## Result and conventions

A CMOS receiver shares its antenna with a transmitter through a duplexer. Part of the transmit signal leaks to the receiver input and acts there as a blocker. The blocker's amplitude modulation reappears on the wanted carrier. For a memoryless cubic receiver, the index it imposes has magnitude

$$
m'=\frac{4mB^2}{A_{\rm IP3}^2}
$$

at lowest order, whatever the amplitude of the wanted carrier.

**Input.** The leakage is modelled as a carrier with sinusoidal amplitude modulation. With peak amplitudes throughout, the input voltage is

$$
x=x_w+x_b,\qquad x_w=A\cos\omega_w t,\qquad x_b=E(t)\cos\omega_b t,
$$

$$
E(t)=B(1+m\cos\omega_m t),\qquad 0<m<1 .
$$

**Receiver.** The output depends on the present input alone:

$$
y=f(x)=a_1x+a_2x^2+a_3x^3,
$$

with real coefficients and $a_1,a_3\neq0$.

**Frequencies.** The products formed from $\omega_w$ and $\omega_b$ up to third order, together with their modulation sidebands, are assumed to stay clear of the band $\omega_w\pm2\omega_m$. The exceptions are the products centred on $\omega_w$ itself, which are the ones computed below.

**Output index.** If the output near $\omega_w$ is

$$
C\,[1+\kappa\cos\omega_m t+\dots]\cos\omega_w t,
$$

then $\kappa$ is the signed index and $m'=|\kappa|$. The dots stand for harmonics of the modulation.

**Intercept point.** Two input tones of equal amplitude $U$ produce a third-order product of amplitude $\tfrac34|a_3|U^3$ at $2\omega_1-\omega_2$. The amplitude $A_{\rm IP3}$ is the value of $U$ at which this product equals the linear output $|a_1|U$:

$$
\tfrac34|a_3|A_{\rm IP3}^3=|a_1|A_{\rm IP3}
\quad\Rightarrow\quad
A_{\rm IP3}^2=\frac43\left|\frac{a_1}{a_3}\right| .
$$

Let $\sigma=\pm1$ be the sign of $a_3/a_1$. Then

$$
\frac{a_3}{a_1}=\frac{4\sigma}{3A_{\rm IP3}^2}.
$$

Two dimensionless numbers measure the drive:

$$
\rho=\frac{B^2}{A_{\rm IP3}^2},\qquad
\alpha=\frac{A^2}{A_{\rm IP3}^2}.
$$

"Lowest order" means the leading term as $\rho$ and $\alpha$ tend to zero at fixed $m$.

## Route 1: the blocker varies the slope seen by the wanted signal

This route works in the time domain. It treats the blocker as a moving operating point and the wanted signal as a small perturbation about it.

**Step 1: linearize about the blocker.** To first order in $x_w$,

$$
f(x_b+x_w)=f(x_b)+f'(x_b)\,x_w+O(x_w^2).
$$

The term $f(x_b)$ contains no wanted signal, and by the frequency premise it does not reach the wanted band. The wanted signal is therefore multiplied by the time-varying slope

$$
f'(x_b)=a_1+2a_2E\cos\omega_bt+3a_3E^2\cos^2\omega_bt .
$$

**Step 2: keep the slow part of the slope.** Using $\cos^2\theta=\tfrac12(1+\cos2\theta)$,

$$
f'(x_b)=\underbrace{a_1+\tfrac32a_3E^2}_{G(E)}
+2a_2E\cos\omega_bt+\tfrac32a_3E^2\cos2\omega_bt .
$$

The last two terms shift the wanted signal by $\pm\omega_b$ and $\pm2\omega_b$, out of the wanted band by premise. What remains near $\omega_w$ is

$$
y_w(t)=G(E(t))\,A\cos\omega_wt .
$$

The function $G(E)$ is the gain of the wanted carrier when the blocker has envelope $E$. The quadratic coefficient $a_2$ has dropped out.

**Step 3: turn envelope variation into gain variation.** The envelope departs from $B$ by $\delta E=mB\cos\omega_mt$. A first-order expansion of the gain in $m$ gives

$$
\frac{G(E)}{G(B)}=1+\frac{B\,G'(B)}{G(B)}\,m\cos\omega_mt+O(m^2).
$$

The factor multiplying $\cos\omega_mt$ is the signed index. Since $G'(B)=3a_3B$,

$$
\kappa=m\,\frac{3a_3B^2}{a_1+\tfrac32a_3B^2}.
$$

**Step 4: insert the intercept point.** Dividing numerator and denominator by $a_1$ and substituting for $a_3/a_1$ gives

$$
\kappa=\frac{4\sigma m\rho}{1+2\sigma\rho}.
$$

As $\rho\to0$ the denominator tends to one. The leading term is $\kappa=4\sigma m\rho$, and therefore

$$
m'=|\kappa|=4m\rho=\frac{4mB^2}{A_{\rm IP3}^2}.
$$

The amplitude $A$ multiplies the whole wanted output, so it cancels from the index.

## Route 2: counting third-order products line by line

This route works in the frequency domain. It neither linearizes in the wanted signal nor defines a blocker-dependent gain. It lists the spectral lines of the input and adds the products that land on the wanted carrier and its sidebands.

**Step 1: write the input as lines.** The modulated blocker is the sum of three tones:

$$
x_b=B\cos\omega_bt+\frac{mB}{2}\cos(\omega_b+\omega_m)t+\frac{mB}{2}\cos(\omega_b-\omega_m)t .
$$

Call the four input lines $w$, $b$, $b_+$ and $b_-$. Their amplitudes are

$$
X_w=A,\qquad X_b=B,\qquad X_{b_+}=X_{b_-}=\frac{mB}{2}.
$$

With $\omega_{-k}=-\omega_k$ and $X_{-k}=X_k$, the input is

$$
x=\frac12\sum_kX_ke^{j\omega_kt},
$$

where $k$ runs over all positive and negative lines.

**Step 2: find the weight of a triple.** Cubing the input gives

$$
a_3x^3=\frac{a_3}{8}\sum_{i,j,k}X_iX_jX_k\,e^{j(\omega_i+\omega_j+\omega_k)t}.
$$

An output tone of amplitude $Y$ contributes $\tfrac12Ye^{j\Omega t}$ at its positive frequency. Each ordered triple therefore adds $\tfrac14a_3X_iX_jX_k$ to $Y$. Three different signed lines have six orderings, which gives the weight $\tfrac32a_3$. A triple with one repeated line has three orderings, which gives $\tfrac34a_3$.

**Step 3: collect the upper sideband.** Two unordered triples land on $\omega_w+\omega_m$:

| Triple | Frequency sum | Contribution |
|---|---|---|
| $w,\ b_+,\ -b$ | $\omega_w+(\omega_b+\omega_m)-\omega_b$ | $\tfrac32a_3A\,\tfrac{mB}{2}\,B$ |
| $w,\ b,\ -b_-$ | $\omega_w+\omega_b-(\omega_b-\omega_m)$ | $\tfrac32a_3A\,B\,\tfrac{mB}{2}$ |

Their sum is

$$
S=\tfrac32a_3mAB^2 .
$$

Exchanging $b_+$ and $b_-$ gives the same amplitude at $\omega_w-\omega_m$. The linear term has no line at either frequency. By the frequency premise, the quadratic term has none there either.

**Step 4: collect the carrier.** The output at $\omega_w$ has these parts:

- the linear term gives $a_1A$;
- the triple $w,w,-w$ gives $\tfrac34a_3A^3$;
- the triple $w,b,-b$ gives $\tfrac32a_3AB^2$;
- the triples $w,b_+,-b_+$ and $w,b_-,-b_-$ together give $\tfrac34a_3m^2AB^2$.

The carrier amplitude is therefore

$$
C=A\left[a_1+\tfrac34a_3A^2+\tfrac32a_3B^2\left(1+\frac{m^2}{2}\right)\right].
$$

**Step 5: form the index.** An amplitude-modulated carrier $C(1+\kappa\cos\omega_mt)\cos\omega_wt$ has two sidebands of amplitude $\kappa C/2$. Equating this to $S$ gives $\kappa=2S/C$. With the intercept point inserted,

$$
\kappa=\frac{4\sigma m\rho}
{1+\sigma\left[\alpha+2\rho\left(1+m^2/2\right)\right]} .
$$

As $\rho$ and $\alpha$ tend to zero, the denominator again tends to one, so

$$
m'=4m\rho=\frac{4mB^2}{A_{\rm IP3}^2}.
$$

The wanted amplitude enters through $\alpha$ in the denominator, and thus does not appear in the leading term.

## What each route assumes

Both routes use the memoryless cubic, the frequency premise and the same definition of $A_{\rm IP3}$. They differ in what they expand and when.

| | Route 1 | Route 2 |
|---|---|---|
| Wanted amplitude | First order in $A$ from the start | Kept in full until the last step |
| Blocker index | First order in $m$ | Kept in full for the carrier and first sidebands |
| Blocker amplitude | Small $\rho$ in the last step | Small $\rho$ in the last step |
| Central operation | Slow part of the slope $f'(x_b)$ | Sum over triples of spectral lines |

Setting $\alpha=0$ in the denominator of Route 2 and dropping its $m^2$ term reproduces the expression of Route 1 before its last limit. The two calculations therefore agree on the leading term and, for $\alpha=0$ and with the $m^2$ term dropped, on the first correction in $\rho$.

Two further consequences follow.

**Sign.** For a compressive cubic, $\sigma=-1$ and the leading $\kappa$ is negative. The wanted envelope then falls when the blocker envelope rises.

**Second harmonic.** The triple $w,b_+,-b_-$ lands on $\omega_w+2\omega_m$ with amplitude $\tfrac38a_3m^2AB^2$. Divided by $S$, this is $m/4$. The imposed modulation thus contains a second harmonic whose relative size is set by the blocker's own index.

## Worked example: transmit leakage at the receiver input

Take a model receiver with these data:

- The transmit carrier is at 1950 MHz, the wanted carrier at 2140 MHz and the modulation at 1 MHz.
- The transmit carrier power is 24 dBm, and the duplexer isolation is an assumed 45 dB.
- The receiver input is matched to 50 Ω, with an assumed compressive cubic and an assumed input intercept point of 2 dBm per tone.
- The blocker index is 0.2, and the wanted amplitude is 0.05 mV.

**Check the frequencies.** Among the other products up to third order, the centre nearest to the wanted carrier is 190 MHz away. Blocker modulation spreads a product by at most $3\omega_m$, and the protected band extends $2\omega_m$ from the wanted carrier. The separation exceeds the sum of the two, so the frequency premise holds.

**Convert the powers.** The leakage carrier power is the transmit power in dBm minus the isolation in dB, which gives -21.0 dBm. A tone of peak amplitude $V$ across a resistance $R$ carries power $V^2/(2R)$. This relation converts both the leakage power and the intercept power to amplitudes.

| Quantity | Value |
|---|---|
| Blocker amplitude $B$ | 28.2 mV |
| Intercept amplitude $A_{\rm IP3}$ | 398 mV |
| Drive ratio $\rho$ | 0.00501 |
| Index at lowest order, $4m\rho$ | 0.00401 |
| Index magnitude from the full cubic expression | 0.00405 |

The full cubic expression exceeds the lowest-order value by 1.0 percent in this model. Each imposed sideband has amplitude $m'/2$ relative to the wanted carrier. At lowest order, its level is -54.0 dB relative to that carrier.

The duplexer isolation is varied in the figure, which shows the imposed index $m'$ from the full cubic expression and at lowest order, with the transmit power fixed at 24 dBm, the intercept point at 2 dBm, the blocker index at 0.2 and the wanted amplitude at 0.05 mV. The two curves nearly coincide at the isolation of the worked example. Toward lower isolation the full expression rises increasingly above the lowest-order line.

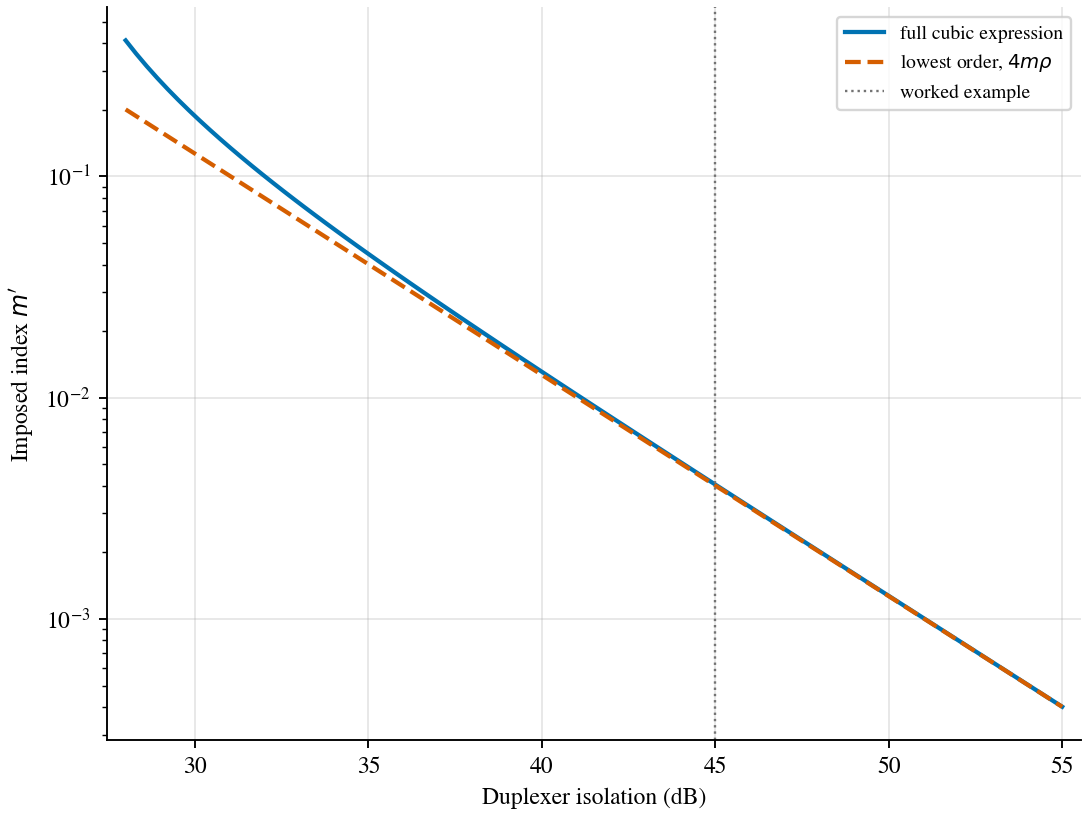

**Find the intercept point for a chosen index.** Since $\rho$ is also the ratio of leakage power to intercept power, the lowest-order result can be written in decibels:

$$
P_{\rm IIP3}=P_{\rm leak}+10\log_{10}\frac{4m}{m'} .
$$

Here both powers are in dBm at the receiver input. A target index of 0.001 then requires an intercept point of 8.0 dBm for the same leakage. At fixed $m$ and $m'$, each decibel of added duplexer isolation lowers the required intercept point by one decibel.